\section*{Enthalpy of dilution of sodium chloride in the Debye--H\"uckel limit}

\subsection*{Problem}

A solution of NaCl in $w_1=2\ \mathrm{kg}$ of water has the molality $m_1=0.005\ \mathrm{mol\,kg^{-1}}$. At $T=298.15\ \mathrm{K}$ ($25\,^\circ\mathrm{C}$) and constant pressure $p$ it is mixed with pure water of the same temperature and pressure until the molality is $m_2=0.001\ \mathrm{mol\,kg^{-1}}$.

Water is represented by a model solvent, a dielectric continuum with the assumed parameters below. All numerical results belong to this model.

\begin{center}
\begin{tabular}{lll}
\hline
Quantity & Symbol & Assumed value \\
\hline
Relative permittivity & $\varepsilon$ & $78$ \\
Its temperature coefficient & $b=(\partial\ln\varepsilon/\partial T)_p$ & $-0.0046\ \mathrm{K^{-1}}$ \\
Mass density & $\rho$ & $1000\ \mathrm{kg\,m^{-3}}$ \\
Volume expansion coefficient & $\alpha=-(\partial\ln\rho/\partial T)_p$ & $0.00025\ \mathrm{K^{-1}}$ \\
\hline
\end{tabular}
\end{center}

The constants are $e=1.6022 \times 10^{-19}\ \mathrm{C}$, $\varepsilon_0=8.8542 \times 10^{-12}\ \mathrm{C\,V^{-1}\,m^{-1}}$, $k_B=1.3806 \times 10^{-23}\ \mathrm{J\,K^{-1}}$, $N_A=6.0221 \times 10^{23}\ \mathrm{mol^{-1}}$ and $R=N_Ak_B=8.3145\ \mathrm{J\,mol^{-1}\,K^{-1}}$.

Use the following premises, which fix the range of validity of the results.
\begin{enumerate}
\item A formula unit of the salt dissociates completely into $\nu_+$ cations of charge number $z_+$ and $\nu_-$ anions of charge number $z_-$, with $\nu=\nu_++\nu_-$. For NaCl, $\nu=2$ and $z_+=-z_-=1$.
\item The ions are point charges in a continuum that has the permittivity of the pure solvent.
\item The mean potential around an ion obeys the Poisson--Boltzmann equation, linearised in the potential.
\item Without the Coulomb interaction between the ions the solution is ideal on the molality scale. Terms of order $m^2$ and higher in the Gibbs energy per unit mass of solvent are dropped; this defines the limiting law.
\end{enumerate}

SI units are used. The mass of solvent is $w$, the amount of salt is $n$, and the molality is $m=n/w$. The relative enthalpy $L$ is the enthalpy of the solution minus that of the same amounts of solvent and salt at infinite dilution. A positive $\Delta H$ means that heat is absorbed from the thermostat.

\begin{enumerate}
\item[(a)] Derive the excess Gibbs energy $G^{\mathrm{ex}}$. Calculate the Debye--H\"uckel slope $A_\phi$ and the screening length before and after the dilution.
\item[(b)] Derive the limiting law for the apparent relative molar enthalpy $\phi_L=L/n$ and calculate its slope $A_L$.
\item[(c)] Calculate the enthalpy change of the dilution, and that of a dilution from $m_1$ to infinite dilution.
\item[(d)] Find the relative partial enthalpies of salt and solvent at $m_1$, and use one of them to check (c).
\item[(e)] Find the condition on $b$ under which dilution releases heat. Calculate the excess entropy at $m_1$, and the changes of Gibbs energy and entropy in the dilution.
\end{enumerate}

\subsection*{Solution}

\subsubsection*{(a) Excess Gibbs energy}

Let the volume $V$ contain $N_i$ ions of species $i$, with number density $c_i=N_i/V$. The mean potential $\psi_j$ at a distance $r>0$ from an ion of species $j$ obeys
\begin{equation}
\nabla^2\psi_j=-\frac{e}{\varepsilon_0\varepsilon}\sum_i z_ic_i\exp\left(-\frac{z_ie\psi_j}{k_BT}\right).
\end{equation}
When the exponential is expanded, the term of order zero vanishes by electroneutrality, $\sum_i z_ic_i=0$. The linear term gives
\begin{equation}
\nabla^2\psi_j=\kappa^2\psi_j,\qquad
\kappa^2=4\pi l_B\sum_i c_iz_i^2,\qquad
l_B=\frac{e^2}{4\pi\varepsilon_0\varepsilon k_BT},
\label{eq:linear}
\end{equation}
where $l_B$ is the Bjerrum length and $\kappa^{-1}$ the screening length. For spherical symmetry $\nabla^2\psi_j=r^{-1}\,d^2(r\psi_j)/dr^2$. The solution that vanishes at infinity and approaches the Coulomb potential of the central ion as $r\to0$ is
\begin{equation}
\psi_j(r)=\frac{z_je}{4\pi\varepsilon_0\varepsilon}\,\frac{\exp(-\kappa r)}{r}.
\end{equation}
The ion's own Coulomb potential gives an energy that is independent of concentration and belongs to the standard state. Subtracting this potential leaves that of the ionic atmosphere at the position of the ion:
\begin{equation}
\psi_j^{\mathrm{atm}}=\frac{z_je}{4\pi\varepsilon_0\varepsilon}\lim_{r\to0}\frac{\exp(-\kappa r)-1}{r}
=-\frac{z_je\,\kappa}{4\pi\varepsilon_0\varepsilon}.
\label{eq:atm}
\end{equation}

The electrostatic Helmholtz energy is the reversible work of charging all ions together at fixed $T$ and $V$. Let every charge be $\lambda z_je$, with $\lambda$ rising from 0 to 1. By \eqref{eq:linear}, $\kappa$ is then replaced by $\lambda\kappa$, so that the potential \eqref{eq:atm} becomes $\lambda^2\psi_j^{\mathrm{atm}}$. Each step adds the charge $z_je\,d\lambda$ to each ion of species $j$, and therefore
\begin{equation}
F_{\mathrm{el}}=\sum_jN_jz_je\,\psi_j^{\mathrm{atm}}\int_0^1\lambda^2\,d\lambda
=-\frac{k_BT}{3}\,\kappa\,l_B\sum_jN_jz_j^2
=-\frac{k_BT\,V\kappa^3}{12\pi}.
\label{eq:Fel}
\end{equation}

By the theorem of small increments, an addition to the Helmholtz energy at fixed $T$, $V$ and amounts equals, to first order in that addition, the addition to the Gibbs energy at fixed $T$, $p$ and amounts. Since $F_{\mathrm{el}}/w$ is of order $m^{3/2}$, the second-order term is of order $m^3$. The volume is $V=(w/\rho)[1+O(m)]$, so replacing it by $w/\rho$ changes $F_{\mathrm{el}}/w$ at order $m^{5/2}$. Premise 4 drops both terms. Hence $G^{\mathrm{ex}}=F_{\mathrm{el}}$, evaluated with $V=w/\rho$ and $c_i=N_A\rho\,\nu_im$.

Electroneutrality of the formula unit, $\nu_+z_+=\nu_-|z_-|$, gives $\nu_+z_+^2+\nu_-z_-^2=\nu|z_+z_-|$. The ionic strength on the molality scale and the screening constant are thus
\begin{equation}
I=\frac12\sum_i\nu_im\,z_i^2=\frac12\,\nu|z_+z_-|\,m,\qquad
\kappa^2=8\pi l_BN_A\rho\,I.
\label{eq:I}
\end{equation}
Inserting \eqref{eq:I} into \eqref{eq:Fel} and using $(8\pi)^{3/2}/(12\pi)=\tfrac43(2\pi)^{1/2}$ gives
\begin{equation}
G^{\mathrm{ex}}=-4wRT\,A_\phi\,I^{3/2},\qquad
A_\phi=\frac13\left(2\pi N_A\rho\,l_B^3\right)^{1/2}.
\label{eq:Gex}
\end{equation}
In this convention the mean activity coefficient, defined by $\nu RT\ln\gamma_\pm=(\partial G^{\mathrm{ex}}/\partial n)_{T,p,w}$, obeys $\ln\gamma_\pm=-3|z_+z_-|A_\phi\sqrt I$.

The data give $l_B=0.7185\ \mathrm{nm}$, and
\begin{equation}
\begin{split}
A_\phi&=\frac13\left[\left(3.784 \times 10^{27}\ \mathrm{kg\,mol^{-1}\,m^{-3}}\right)\left(3.710 \times 10^{-28}\ \mathrm{m^3}\right)\right]^{1/2}\\
&=0.3949\ \mathrm{kg^{1/2}\,mol^{-1/2}}.
\end{split}
\end{equation}
For NaCl, $I=m$. By \eqref{eq:I} the screening length grows from $\kappa^{-1}=4.29\ \mathrm{nm}$ at $m_1$ to $9.59\ \mathrm{nm}$ at $m_2$.

\subsubsection*{(b) Limiting law for $\phi_L$}

By premise 4 the Gibbs energy of the solution is
\begin{equation}
G=w\,g_0+n\mu^\circ+\nu nRT\left[\ln\frac{m_\pm}{m^\circ}-1\right]+G^{\mathrm{ex}}.
\label{eq:G}
\end{equation}
Here $g_0(T,p)$ is the specific Gibbs energy of the pure solvent, $\mu^\circ(T,p)$ is the standard chemical potential of the salt, $m^\circ=1\ \mathrm{mol\,kg^{-1}}$, and $m_\pm=(\nu_+^{\nu_+}\nu_-^{\nu_-})^{1/\nu}m$.

Apply the Gibbs--Helmholtz relation $H=-T^2[\partial(G/T)/\partial T]_{p,w,n}$. The molality does not change with temperature at fixed $w$ and $n$. The third term of \eqref{eq:G}, divided by $T$, is therefore constant and contributes no enthalpy. The first two terms give $wh_0+nH^\circ$, where $h_0$ is the specific enthalpy of the solvent and $H^\circ$ the molar enthalpy of the salt at infinite dilution. Thus
\begin{equation}
H=wh_0+nH^\circ+L,\qquad
L=-T^2\left[\frac{\partial(G^{\mathrm{ex}}/T)}{\partial T}\right]_{p,w,n}.
\label{eq:H}
\end{equation}
In $G^{\mathrm{ex}}/T=-4wRA_\phi I^{3/2}$ the temperature dependence lies in $A_\phi$, so
\begin{equation}
L=wA_LI^{3/2},\qquad
A_L\equiv4RT^2\left(\frac{\partial A_\phi}{\partial T}\right)_p.
\label{eq:L}
\end{equation}
Dividing by $n=wm$ and taking $I/m$ from \eqref{eq:I} gives the limiting law
\begin{equation}
\boxed{\phi_L=\nu|z_+z_-|\,\frac{A_L}{2}\,\sqrt I}
\label{eq:phiL}
\end{equation}

According to \eqref{eq:linear} and \eqref{eq:Gex}, $A_\phi$ is proportional to $\rho^{1/2}(\varepsilon T)^{-3/2}$. Its logarithmic derivative is
\begin{equation}
\left(\frac{\partial\ln A_\phi}{\partial T}\right)_p
=-\frac{\alpha}{2}-\frac32\left(b+\frac1T\right)
=-\frac{3}{2T}\left(1+Tb+\frac{T\alpha}{3}\right),
\end{equation}
and \eqref{eq:L} becomes
\begin{equation}
\boxed{A_L=-6RTA_\phi\,B,\qquad
B=1+T\left(\frac{\partial\ln\varepsilon}{\partial T}\right)_p+\frac{T\alpha}{3}}
\label{eq:AL}
\end{equation}

With $RT=2479.0\ \mathrm{J\,mol^{-1}}$ the prefactor is $-6RTA_\phi=-5.874\ \mathrm{kJ\,kg^{1/2}\,mol^{-3/2}}$. The three terms of the dimensionless factor $B$ contribute as follows.

\begin{center}
\begin{tabular}{lrr}
\hline
Origin & Term of $B$ & Part of $A_L$ in $\mathrm{kJ\,kg^{1/2}\,mol^{-3/2}}$ \\
\hline
Explicit $T$ in $l_B$ & $1$ & $-5.874$ \\
Permittivity, $Tb$ & $-1.3715$ & $8.056$ \\
Expansion, $T\alpha/3$ & $0.0248$ & $-0.146$ \\
\hline
Sum & $-0.3466$ & $2.036$ \\
\hline
\end{tabular}
\end{center}

The permittivity term outweighs the other two together, and the slope of the model is positive:
\begin{equation}
A_L=2.04\ \mathrm{kJ\,kg^{1/2}\,mol^{-3/2}}.
\end{equation}

\subsubsection*{(c) Enthalpy of dilution}

For NaCl, $\nu|z_+z_-|/2=1$, and \eqref{eq:phiL} reduces to $\phi_L=A_L\sqrt m$. At the two molalities,
\begin{equation}
\begin{split}
\phi_L(m_1)&=\left(2036\ \mathrm{J\,kg^{1/2}\,mol^{-3/2}}\right)\left(0.07071\ \mathrm{mol^{1/2}\,kg^{-1/2}}\right)
=144.0\ \mathrm{J\,mol^{-1}},\\
\phi_L(m_2)&=\left(2036\ \mathrm{J\,kg^{1/2}\,mol^{-3/2}}\right)\left(0.03162\ \mathrm{mol^{1/2}\,kg^{-1/2}}\right)
=64.4\ \mathrm{J\,mol^{-1}}.
\end{split}
\end{equation}
The amount of salt is $n=w_1m_1=0.0100\ \mathrm{mol}$. The final mass of solvent is $w_2=n/m_2=10\ \mathrm{kg}$, so $8\ \mathrm{kg}$ is added.

The added solvent brings the enthalpy $(w_2-w_1)h_0$. In the difference between the final and initial enthalpies, the terms in $h_0$ and $H^\circ$ of \eqref{eq:H} therefore cancel, which leaves
\begin{equation}
\Delta H=n\left[\phi_L(m_2)-\phi_L(m_1)\right]=nA_L\left(\sqrt{m_2}-\sqrt{m_1}\right).
\label{eq:dH}
\end{equation}
Numerically,
\begin{equation}
\Delta H=\left(0.0100\ \mathrm{mol}\right)\left(-79.6\ \mathrm{J\,mol^{-1}}\right)=-0.796\ \mathrm{J}.
\end{equation}
At constant pressure this is the heat absorbed. It is negative: the model solution gives $0.796\ \mathrm{J}$ to the thermostat.

For infinite dilution, $m_2\to0$, equation \eqref{eq:dH} gives
\begin{equation}
\Delta H_\infty=-n\phi_L(m_1)=-1.44\ \mathrm{J}.
\end{equation}
Thus $-\phi_L$ is the enthalpy of infinite dilution per mole of salt. The step from $m_1$ to $m_2$ releases the fraction $1-\sqrt{m_2/m_1}=0.553$ of this heat, a fraction independent of the solvent parameters.

\subsubsection*{(d) Relative partial enthalpies}

Since $I$ is proportional to $n/w$, equation \eqref{eq:L} makes $L$ proportional to $n^{3/2}w^{-1/2}$. The relative partial molar enthalpy of the salt and the relative partial specific enthalpy of the solvent are therefore
\begin{equation}
\bar L_s=\left(\frac{\partial L}{\partial n}\right)_{T,p,w}=\frac32\,\phi_L,\qquad
\ell_w=\left(\frac{\partial L}{\partial w}\right)_{T,p,n}=-\frac12A_LI^{3/2}=-\frac12\,m\,\phi_L.
\label{eq:partial}
\end{equation}
They satisfy Euler's relation, $n\bar L_s+w\ell_w=n\phi_L=L$. At $m_1$ their values are
\begin{equation}
\bar L_s=216\ \mathrm{J\,mol^{-1}},\qquad
\ell_w=-0.360\ \mathrm{J\,kg^{-1}}.
\end{equation}

Adding a mass $dw$ of pure solvent changes the enthalpy by $\ell_w\,dw$. For NaCl, with $I=n/w$, the whole dilution gives
\begin{equation}
\Delta H=-\frac12A_Ln^{3/2}\int_{w_1}^{w_2}\frac{dw}{w^{3/2}}
=A_Ln^{3/2}\left(\frac1{\sqrt{w_2}}-\frac1{\sqrt{w_1}}\right)=-0.796\ \mathrm{J},
\end{equation}
which is \eqref{eq:dH} again, because $n/w_1=m_1$ and $n/w_2=m_2$.

\subsubsection*{(e) Sign of the heat, and the entropy}

By \eqref{eq:dH}, dilution releases heat when $A_L>0$. Since $A_\phi>0$, equation \eqref{eq:AL} turns this into $B<0$, that is,
\begin{equation}
b<b_c=-\left(\frac1T+\frac\alpha3\right)=-0.00344\ \mathrm{K^{-1}}.
\end{equation}
The assumed $b=-0.0046\ \mathrm{K^{-1}}$ meets this condition. At $b=b_c$ the limiting heat of dilution vanishes although $G^{\mathrm{ex}}$ does not. Because $A_L$ is linear in $b$, a change $\delta b$ with the other parameters fixed gives $\delta A_L/A_L=(Tb/B)\,\delta b/b$. A change of 1\% in the assumed $b$ thus changes $A_L$ by $3.96$\%.

Comparison of \eqref{eq:Gex}, \eqref{eq:L} and \eqref{eq:AL}, together with $G^{\mathrm{ex}}=L-TS^{\mathrm{ex}}$, gives
\begin{equation}
L=\frac32\,B\,G^{\mathrm{ex}},\qquad
TS^{\mathrm{ex}}=\left(\frac32\,B-1\right)G^{\mathrm{ex}}.
\label{eq:split}
\end{equation}
If $\varepsilon$ and $\rho$ were independent of temperature, $B$ would be 1, and \eqref{eq:split} with \eqref{eq:Fel} would give
\begin{equation}
L=-\frac{k_BT\,V\kappa^3}{8\pi}=\frac12\sum_jN_jz_je\,\psi_j^{\mathrm{atm}}.
\end{equation}
This is the Coulomb energy of the ions in their atmospheres, with each pair counted once. It is negative, and the same dilution would then absorb $2.30\ \mathrm{J}$. The release of heat found in (c) is therefore due to the decrease of $\varepsilon$ with temperature.

The molality $m$ is varied in the figure, which shows $\phi_L=A_L\sqrt m$ at $T=298.15\ \mathrm{K}$ and fixed $A_\phi$ for the model solvent ($B=-0.347$), for $b=b_c$ ($B=0$), and for temperature-independent $\varepsilon$ and $\rho$ ($B=1$). On dilution from $m_1$ to $m_2$, $\phi_L$ falls by $79.6\ \mathrm{J\,mol^{-1}}$ in the model solvent, so heat is released. It stays zero at $b=b_c$, and for $B=1$ it rises by $230\ \mathrm{J\,mol^{-1}}$, so heat is absorbed.

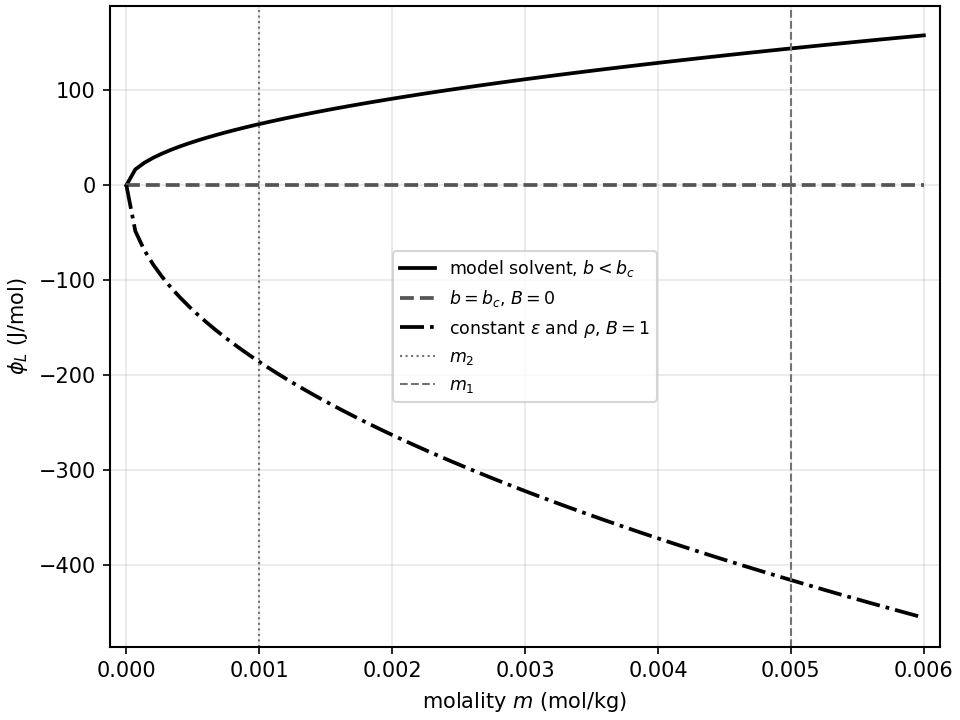

With the value of $B$ from (b), the initial solution has, per mole of salt,
\begin{equation}
\begin{split}
\frac{G^{\mathrm{ex}}}{n}&=-4RTA_\phi\sqrt{m_1}=-276.9\ \mathrm{J\,mol^{-1}},\\
\frac{TS^{\mathrm{ex}}}{n}&=\phi_L(m_1)-\frac{G^{\mathrm{ex}}}{n}=420.9\ \mathrm{J\,mol^{-1}},
\end{split}
\end{equation}
so that $S^{\mathrm{ex}}/n=1.41\ \mathrm{J\,mol^{-1}\,K^{-1}}$. In the model the interaction between the ions raises the enthalpy, and it lowers the Gibbs energy through a positive excess entropy.

For the dilution, the terms in $g_0$ and $\mu^\circ$ of \eqref{eq:G} cancel as those in $h_0$ and $H^\circ$ did. With $\nu=2$,
\begin{equation}
\begin{split}
\Delta G&=2nRT\ln\frac{m_2}{m_1}-4nRTA_\phi\left(\sqrt{m_2}-\sqrt{m_1}\right)\\
&=-79.79\ \mathrm{J}+1.53\ \mathrm{J}=-78.26\ \mathrm{J},
\end{split}
\end{equation}
and
\begin{equation}
\Delta S=\frac{\Delta H-\Delta G}{T}=0.260\ \mathrm{J\,K^{-1}}.
\end{equation}
Since $\Delta G<0$, the dilution is spontaneous at constant $T$ and $p$. The entropy term, $-T\Delta S=-77.47\ \mathrm{J}$, makes the larger contribution to $\Delta G$, and the enthalpy of dilution supplies the remaining $-0.80\ \mathrm{J}$.